## What the formula describes

A Knudsen cell is a heated enclosure that holds a condensed source material and its vapour, with one small opening towards the vacuum. The quantity sought is the flux $J$ at a substrate: the number of atoms that strike unit area of its surface per unit time. For an opening of area $A$, a vapour pressure $P$, a cell temperature $T$ and atoms of mass $m$, the flux at distance $L$ on the axis, at normal incidence, will be shown to be

$$J=\frac{P A}{\pi L^2\sqrt{2\pi m k_B T}} .$$

The derivation counts the atoms that leave through the opening, sorts them by direction, and finds how many of them meet a small area of the substrate.

## Premises and conventions

1. The vapour is an ideal gas of single atoms of mass $m$, in equilibrium with the condensed source at temperature $T$. Its pressure is the vapour pressure $P$, and the loss through the opening does not disturb this equilibrium.
2. Just inside the opening, the atoms moving towards it have the same number per volume and per velocity element as in the equilibrium gas of the cell, which has the Maxwell–Boltzmann velocity distribution.
3. The opening is a flat orifice in a wall of zero thickness, so no atom strikes a side wall on its way out.
4. Beyond the orifice the atoms fly in straight lines without collisions, and none returns to the cell.
5. The orifice is small compared with $L$. A later section replaces this premise by an integral over a circular orifice.

The axis is the normal of the orifice through its centre. The angle $\theta$ is measured from this normal, and $d\Omega$ is an element of solid angle. Pressure is in pascals when the other quantities are in SI units.

## Step 1: atoms that cross the orifice in one direction

Let $n$ be the number of atoms per volume in the cell. The number per volume with velocity in the element $d^3v$ is $n f(v)\,d^3v$, where

$$f(v)=\left(\frac{m}{2\pi k_B T}\right)^{3/2}\exp\!\left(-\frac{m v^2}{2k_B T}\right).$$

Consider the atoms with speed $v$ that travel at angle $\theta$ to the normal. Those that cross an orifice element $dA$ within a short time $dt$ start inside a slanted cylinder with base $dA$ and slant length $v\,dt$. The height of this cylinder is $v\cos\theta\,dt$, so its volume is

$$v\cos\theta\,dA\,dt .$$

The fraction of these atoms that collides during $dt$ is itself proportional to $dt$, so it drops out of the rate as $dt\to0$.

In spherical coordinates $d^3v=v^2\,dv\,d\Omega$. Multiplying the density of atoms by the cylinder volume, and dividing by $dA\,dt$, gives the rate per orifice area into $d\Omega$, summed over all speeds:

$$n\cos\theta\,d\Omega\int_0^\infty v^3 f(v)\,dv .$$

One factor $v$ in the integral comes from the cylinder and two come from the volume element in velocity space. The factor $\cos\theta$ is the projection of the orifice onto the direction of flight.

## Step 2: the integral over speed

Write $b=m/(2k_BT)$. The substitution $u=v^2$ gives

$$\int_0^\infty v^3e^{-bv^2}\,dv=\frac12\int_0^\infty u\,e^{-bu}\,du=\frac{1}{2b^2}.$$

With the prefactor $(b/\pi)^{3/2}$ this becomes

$$\int_0^\infty v^3f(v)\,dv=\frac{1}{2\pi^{3/2}\sqrt b}=\frac{1}{2\pi^{3/2}}\sqrt{\frac{2k_BT}{m}} .$$

The mean speed of the gas follows from the same integral, because the integration over all directions contributes a factor $4\pi$:

$$\bar v=4\pi\int_0^\infty v^3f(v)\,dv=\sqrt{\frac{8k_BT}{\pi m}} .$$

The speed integral is therefore $\bar v/(4\pi)$. For the whole orifice of area $A$, the number of atoms emitted per time and per solid angle is

$$\mathcal I(\theta)=\frac{n\bar v A}{4\pi}\cos\theta .$$

This is the cosine law of effusion.

## Step 3: the total rate of escape

The total rate $\Gamma$ is the integral of $\mathcal I(\theta)$ over the outward hemisphere. The required angular integral is

$$\int\cos\theta\,d\Omega=2\pi\int_0^{\pi/2}\cos\theta\sin\theta\,d\theta=\pi ,$$

so that

$$\Gamma=\frac{n\bar vA}{4}.$$

The ideal-gas law gives $n=P/(k_BT)$. Inserting this and the mean speed,

$$\Gamma=\frac{PA}{4k_BT}\sqrt{\frac{8k_BT}{\pi m}}=\frac{PA}{\sqrt{2\pi mk_BT}} .$$

The rate per orifice area, $\Phi=P/\sqrt{2\pi mk_BT}$, is the Hertz–Knudsen flux. In terms of $\Gamma$ the angular distribution is

$$\mathcal I(\theta)=\frac{\Gamma}{\pi}\cos\theta .$$

The factor $1/\pi$ fixes the on-axis result. If the same $\Gamma$ were spread evenly over the hemisphere, the intensity would be $\Gamma/(2\pi)$ in every direction. The cosine law thus puts twice this intensity on the axis.

## Step 4: from intensity to flux at the substrate

Place a small substrate area $dS$ on the axis at distance $L$, with its normal along the axis. Seen from the orifice, it subtends the solid angle $d\Omega=dS/L^2$. By premise 5 this solid angle and the angle $\theta=0$ are used for every part of the orifice. The number of atoms that reach $dS$ per time is $\mathcal I(0)\,dS/L^2$. Division by $dS$ gives

$$J=\frac{\mathcal I(0)}{L^2}=\frac{\Gamma}{\pi L^2}=\frac{PA}{\pi L^2\sqrt{2\pi mk_BT}} .$$

This is the stated result. Its dimension can be read from the form $J=\Phi A/(\pi L^2)$: the ratio $A/L^2$ is a pure number, so $J$ has the dimension of $\Phi$, atoms per area and time.

## Check: all emitted atoms must arrive

Extend the substrate to a plane parallel to the orifice. A point in this plane at distance $\rho$ from the axis lies at distance $R=\sqrt{L^2+\rho^2}$ from the orifice. The emission angle and the angle of incidence are equal, with $\cos\theta=L/R$. A surface element $dS$ now subtends $dS\cos\theta/R^2$, so the flux is

$$J(\rho)=\frac{\Gamma\cos\theta}{\pi}\,\frac{\cos\theta}{R^2}
=\frac{\Gamma L^2}{\pi(L^2+\rho^2)^2}
=\frac{J(0)}{(1+\rho^2/L^2)^2} .$$

Integration over the infinite plane, with $w=L^2+\rho^2$, gives

$$\int_0^\infty J(\rho)\,2\pi\rho\,d\rho=\Gamma L^2\int_{L^2}^\infty\frac{dw}{w^2}=\Gamma .$$

The plane collects every atom that leaves the cell, which confirms the factor $1/\pi$. The expression for $J(\rho)$ also gives the thickness profile on a stationary, centred wafer if every arriving atom stays where it lands.

## A circular orifice of finite size

Let the orifice be a disc of radius $a$, so that $A=\pi a^2$. An orifice element $dA$ at distance $\rho$ from the centre sees the axial substrate point at distance $\sqrt{L^2+\rho^2}$. Emission and incidence each contribute a factor $L/\sqrt{L^2+\rho^2}$, as in the preceding check. The element emits at the rate $\Phi\,dA$, and summing over rings of area $2\pi\rho\,d\rho$ gives

$$J_{\text{disc}}=\Phi\int_0^a\frac{L^2}{\pi(L^2+\rho^2)^2}\,2\pi\rho\,d\rho
=\Phi\,\frac{a^2}{L^2+a^2} .$$

Since $J=\Phi a^2/L^2$, the two results are related by

$$\frac{J}{J_{\text{disc}}}=1+\frac{a^2}{L^2} .$$

The small-orifice formula is therefore too high by the fraction $a^2/L^2$ of the disc result. To keep this excess below a chosen fraction $\varepsilon$, the distance must satisfy $L>a/\sqrt\varepsilon$.

For $a\to\infty$ the disc result tends to $\Phi$. This is the flux onto a surface that receives equilibrium vapour from its whole hemisphere, as it must be.

At what distance does the finite size of the orifice begin to matter? The plot shows the small-orifice and disc results for the flux on the axis, both divided by $\Phi$, against $L/a$; in this form no other parameter has to be fixed. The curves merge at large $L/a$ and separate visibly within a few orifice radii, and for $L<a$ the small-orifice formula rises above $\Phi$ while the disc result levels off towards it.

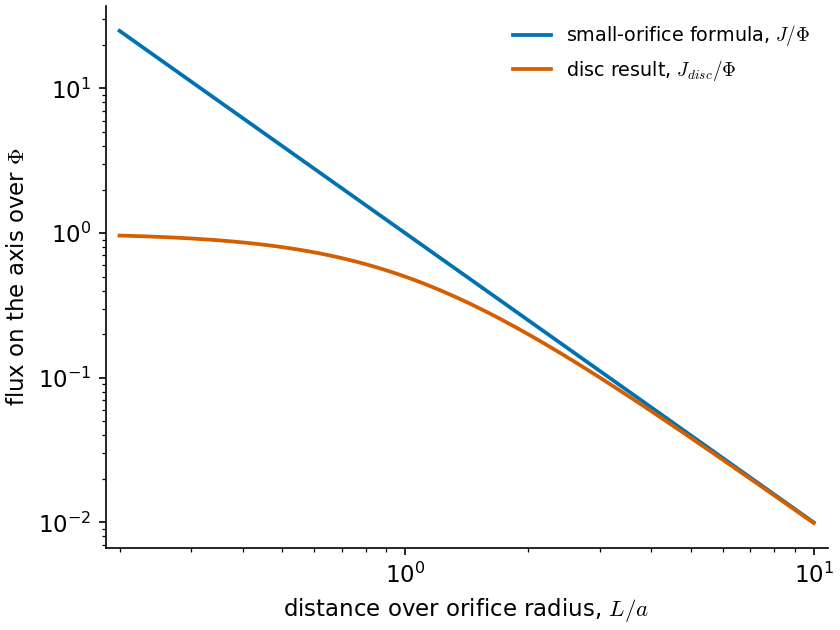

## How the flux follows the cell temperature

At fixed pressure, $J$ is proportional to $T^{-1/2}$: the density $n=P/(k_BT)$ falls as $1/T$, while the mean speed rises as $\sqrt T$. In the cell, however, $P$ is the vapour pressure and changes with $T$.

Let $h$ be the enthalpy of vaporisation per atom. For a pure source whose vapour is ideal, and whose condensed volume is neglected against the vapour volume, the Clausius–Clapeyron relation reads

$$\frac{d\ln P}{dT}=\frac{h}{k_BT^2} .$$

The logarithm of the flux is $\ln J=\ln P-\tfrac12\ln T+\text{constant}$ at fixed geometry. Differentiation gives

$$\frac{1}{J}\frac{dJ}{dT}=\frac{h}{k_BT^2}-\frac{1}{2T} .$$

This is the relative change of flux per kelvin, from which a tolerance on flux becomes a tolerance on cell temperature.

## Numerical illustration: an indium cell for InAs growth

Consider a model indium cell at 1050 K that supplies the group-III beam for InAs growth. The inputs are as follows.

| Quantity | Value | Status |
|---|---|---|
| Atomic mass $m$ | 114.82 amu | given |
| Orifice diameter $2a$ | 10 mm | given |
| Distance $L$ | 150 mm | given |
| Wafer radius | 25 mm | given |
| Vapour pressure $P$ | 0.05 Pa | assumed |
| Enthalpy of vaporisation $h$ | 2.4 eV per atom | assumed |
| Collision diameter $d$ | 0.5 nm | assumed |
| Indium atoms per area in one monolayer | 5 × 10¹⁴ cm⁻² | assumed |

The results below belong to this model cell.

**Flow through the orifice.** The orifice area $A=\pi a^2$ is 0.785 cm². The Hertz–Knudsen flux $\Phi$ is 3.79 × 10¹⁶ cm⁻² s⁻¹, and the total rate of escape $\Gamma=\Phi A$ is 2.98 × 10¹⁶ s⁻¹. Multiplied by the atomic mass, this rate consumes 0.0205 g of indium per hour.

**Flux at the substrate.** On the axis, $J=\Gamma/(\pi L^2)$ gives 4.22 × 10¹³ cm⁻² s⁻¹. If every arriving indium atom stays and enough arsenic is incorporated to form InAs, one monolayer takes 11.9 s, which is a growth rate of 0.0843 monolayers per second.

**Size of the orifice.** The excess of the small-orifice formula over the disc result, $a^2/L^2$, is 0.111 %.

**Collisions in the orifice.** For hard spheres in an equilibrium gas, the mean free path is $\lambda=k_BT/(\sqrt2\,\pi d^2P)$. At the cell pressure it is 261 mm, more than ten times the orifice diameter. Collisionless flight from the orifice to the substrate remains a premise of the model.

**Profile on the wafer.** For a stationary wafer, centred on the axis and parallel to the orifice, the flux at the edge is 94.7 % of the flux at the centre.

**Temperature tolerance.** The relative change of flux is 2.48 % per kelvin. To first order, holding the flux within 1 % of its set value therefore requires the cell temperature to stay within 0.403 K of its set value.